# Critical temperature of a square adlayer: limits and scaling

## Results

Atoms occupy the sites of an infinite square lattice, at most one per site. Each nearest-neighbour pair of atoms adds an energy $w$, positive for repulsion and negative for attraction. The chemical potential $\mu$ is measured from the energy of an isolated adsorbed atom, and the coverage $\theta$ is the occupied fraction of sites. Define

$$x=\frac{|w|}{k_BT},\qquad K=\frac{x}{4},\qquad \Delta=\mu-2w .$$

If the free energy at $\Delta=0$ has a single singularity at $0<K<\infty$, and order sets in there, then at half coverage

$$k_BT_c=\frac{|w|}{2\ln(1+\sqrt2)}=0.567\,|w| .$$

Attraction gives condensation into islands below $T_c$. Repulsion gives c(2×2) order, in which one of the two sublattices is preferentially filled. Both have the same $T_c$ for the same $|w|$.

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $x$, at $\Delta=0$ | $P=\frac14(1-\frac x4)$ | $P=e^{-2x}(1+3e^{-x})$ | $x_c=2\ln(1+\sqrt2)$ |
| $m=\lvert2\theta-1\rvert$, attraction | $\frac{T_\theta}{T_c}=1-\frac{m^8}{4\sqrt2\ln(1+\sqrt2)}$ | $k_BT_\theta=\frac{2\lvert w\rvert}{\ln(1/\theta)+4\sqrt\theta}$, for $\theta\to0$ | $\theta_\times=(1+\sqrt2)^{-4}$ |
| $r=\delta e^{2x}$, repulsion | $\Delta=-k_BT\,(r-\frac{r^3}{6})$ | $\Delta=-k_BT\,(\ln 2r+\frac1{4r^2})$ | $r=1$ |

Here $P$ is the probability of an unfavourable pair: two given neighbouring sites are both occupied under repulsion, or the first is occupied and the second empty under attraction. $T_\theta$ is the temperature at which islands start to form on cooling at coverage $\theta$. The deficit $\delta=\frac12-\theta$ counts missing atoms near c(2×2) saturation, at low temperature and with dilute defects.

## Dimensional analysis

The model contains three energies, $w$, $\Delta$ and $k_BT$. Its equilibrium coverage therefore depends on $x$, $\Delta/k_BT$ and the sign of $w$. At $\Delta=0$ the one remaining ratio is $x$, so a transition has the form $k_BT_c=C|w|$. Doubling $|w|$ doubles $T_c$. Duality supplies $C$.

## Proof of the critical temperature

**Spin form.** Put $n_i=(1+s_i)/2$ with $s_i=\pm1$. Each site has four neighbours, so for $N$ sites

$$w\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i=-\frac{N(w+\Delta)}2-\frac\Delta2\sum_i s_i+\frac w4\sum_{\langle ij\rangle}s_is_j .$$

At $\Delta=0$ the energy is unchanged by $s_i\to-s_i$, which gives mean coverage $\frac12$. Reversing the spins on one sublattice changes the sign of the pair term. Repulsion and attraction thus share one partition function apart from a constant factor, and uniform order in one becomes sublattice order in the other. It remains to treat

$$Z(K)=\sum_{\{s\}}\exp\Big(K\sum_{\langle ij\rangle}s_is_j\Big),\qquad f(K)=\lim_{N\to\infty}\frac{\ln Z}{N}.$$

**Two expansions.** Since $e^{Kss'}=\cosh K\,(1+ss'\tanh K)$, summing over spins leaves closed polygons, each bond weighted by $\tanh K$. Alternatively, start from aligned spins and draw the walls between opposite spins. These are closed polygons on the dual square lattice, each bond weighted by $e^{-2K}$. Free edges suit the first expansion and fixed edges the second; edges change $\ln Z$ by at most a multiple of the perimeter, which drops out of $f$. With the same polygon function $g$ and $K=x/4$,

$$f(K)=\ln2+2\ln\cosh K+g(\tanh K)=\frac x2+g(e^{-2K}).$$

**Duality.** Define $\tilde K$ by $e^{-2\tilde K}=\tanh K$. Eliminating $g$ gives

$$f(K)-f(\tilde K)=\ln\sinh\frac x2,\qquad \sinh\frac x2\,\sinh2\tilde K=1 .$$

The logarithm is analytic for $K>0$, so a singularity at $K$ implies one at $\tilde K$. A single singularity must satisfy $K_c=\tilde K_c$. Hence $\sinh(x_c/2)=1$ and $K_c=x_c/4=\frac12\ln(1+\sqrt2)$. Inserting $K_c=|w|/4k_BT_c$ proves the result.

## Temperature regimes at half coverage

Per site there are one unit square with perimeter 4 and two two-cell rectangles with perimeter 6. Therefore $g(y)=y^4+2y^6+O(y^8)$. The neighbour correlation in $Z(K)$ is $u=f'(K)/2$, and $P=(1-u)/4$ for either sign of $w$.

- **Hot layer, $x\to0$.** The first expansion gives $u=K+O(K^3)$, hence $P=\frac14(1-x/4)+O(x^3)$.
- **Cold layer, $x\to\infty$.** The second gives $u=1-4e^{-8K}-12e^{-12K}+O(e^{-16K})$, hence $P=e^{-2x}(1+3e^{-x})+O(e^{-4x})$.
- **Crossover.** Duality exchanges the two expansions at $K_c$. Differentiate the duality relation there, using $d\tilde K/dK=-1$. If $f'$ is continuous, $f'(K_c)=\sqrt2$ and $P_c=\frac14(1-1/\sqrt2)=0.0732$.

## Coverage regimes under attraction

Yang's theorem for the spontaneous magnetisation gives the coverages of the coexisting phases below $T_c$:

$$|2\theta-1|=\left[1-\sinh^{-4}(x/2)\right]^{1/8}.$$

Solving for temperature with $m=|2\theta-1|$,

$$k_BT_\theta=\frac{|w|}{2\,\operatorname{arsinh}\left[(1-m^8)^{-1/4}\right]} .$$

For $m\to0$ the argument is $1+m^8/4$, and the derivative of arsinh at 1 is $1/\sqrt2$. This gives the eighth-power correction in the table.

For $\theta\to0$, $1-m^8=16\theta+O(\theta^2)$. The argument becomes $\frac12\theta^{-1/4}$ to leading order, and $\operatorname{arsinh}z=\ln2z+1/(4z^2)+\dots$ yields $\frac14\ln(1/\theta)+\sqrt\theta$. The dilute formula follows.

The leading dilute form $2|w|/\ln(1/\theta)$ meets the plateau $k_BT_c$ at $\theta_\times=(1+\sqrt2)^{-4}=0.0294$. At that coverage the full formula gives $T_\theta/T_c=0.832$. Coverages above one half follow from $\theta\to1-\theta$.

How far from their limits do the dilute and eighth-power forms describe the onset of island formation? The plot shows $T_\theta/T_c$ under attraction against coverage for both forms and the full formula; this ratio does not depend on $|w|$. The dilute form follows the full curve at low coverage but overshoots $T_c$ at larger coverage, while the eighth-power form follows the flat top near half coverage and stays too high in the dilute layer.

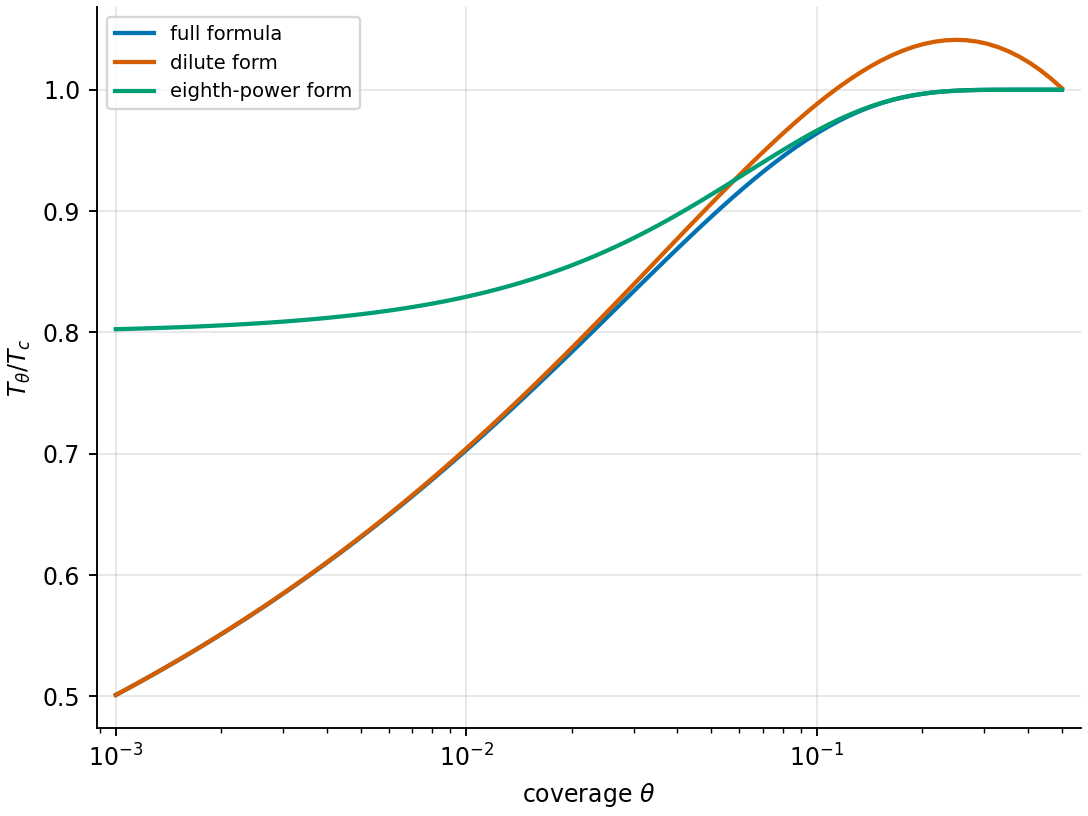

## Near c(2×2) saturation under repulsion

Share each site's chemical potential among its four bonds. A bond with zero, one or two atoms then has energy $0$, $-\mu/4$ or $w-\mu/2$. One atom per bond is the strict minimum for $0<\mu<4w$, so c(2×2) is the ground state for $|\Delta|<2w$.

Removing an atom from the filled sublattice costs $\mu=2w+\Delta$. Adding one to the empty sublattice costs $4w-\mu=2w-\Delta$. Each sublattice holds half the sites, so single defects contribute $e^{-2x}\cosh(\Delta/k_BT)$ to $\ln Z$ per site. Differentiation with respect to $\mu/k_BT$ gives

$$\theta-\frac12=e^{-2x}\sinh\frac{\Delta}{k_BT},\qquad
\Delta=-k_BT\,\operatorname{arsinh}(\delta e^{2x}) .$$

This is the leading term for $x\to\infty$ at fixed $\Delta/k_BT$. Expanding arsinh gives both entries in the table. For $r\ll1$ vacancies and extra atoms nearly balance. For $r\gg1$ with $\delta\ll1$ vacancies dominate, and $\mu\simeq k_BT\ln[1/(2\delta)]$. The crossover deficit is $\delta_*=e^{-2x}$.

## Numbers for a model of Se on Ni(100)

The model places Se atoms on a square lattice of sites with an assumed repulsion $w=100$ meV. The temperature is $300$ K and the deficit from half coverage is $\delta=0.01$. The values below belong to this model.

| Quantity | Value |
|---|---|
| $T_c$ at half coverage | 658 K |
| $x$ at the stated temperature | 3.87 |
| $P$ at half coverage, two-term cold form | 4.64 × 10⁻⁴ |
| Crossover deficit $\delta_*$ | 4.37 × 10⁻⁴ |
| $\Delta$ at the stated deficit, single-defect form | −98.9 meV |

The temperature lies below the half-coverage $T_c$. The deficit exceeds $\delta_*$, so vacancies outnumber extra atoms by the factor $e^{-2\Delta/k_BT}=2100$ in the single-defect form. The calculated $\Delta$ lies inside the c(2×2) ground-state window $|\Delta|<2w$.